How can a surface lose a fraction of an electron per atom? Take a calculated model crystal whose surface repeats in squares, with one atom on top of each. Raising the energy of these top atoms drives electrons out.

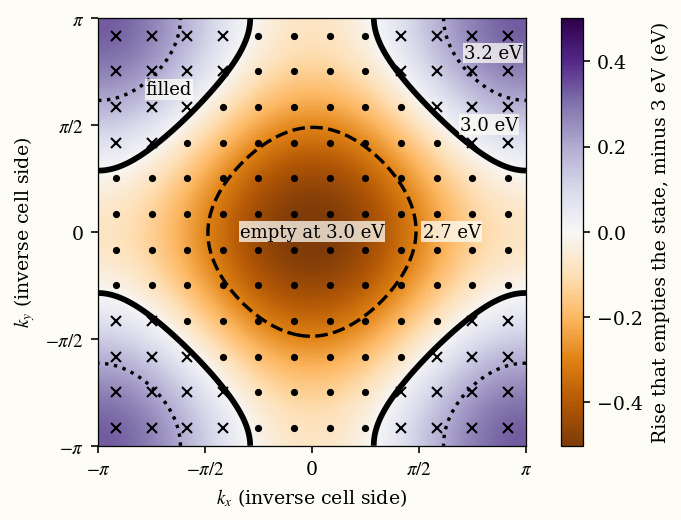

Each place on the map is one electron wave along the surface. At the centre, neighbouring squares swing in step; at the corners, in opposition.

Colour tells how far the atoms must be raised before that wave gives up its electron. The brown centre empties first, the purple corners last.

The lines freeze the process at three moments. From dashed to solid to dotted, the emptied region spreads outwards.

The marks let us count. A patch of 144 squares has 144 waves: dots are empty at 3.0 eV, crosses still filled. Count the crosses in one corner and multiply by four. Just over a third of the electrons remain, so each square has lost, on average, nearly two thirds of one. A finer grid would adjust that fraction somewhat.

Below about 2.5 eV nothing has left; above about 3.3 eV, exactly one electron per square has gone. Between these limits the surface charge can slide, though every wave loses a whole electron or none. The model leaves out the electric forces that such a charge would create.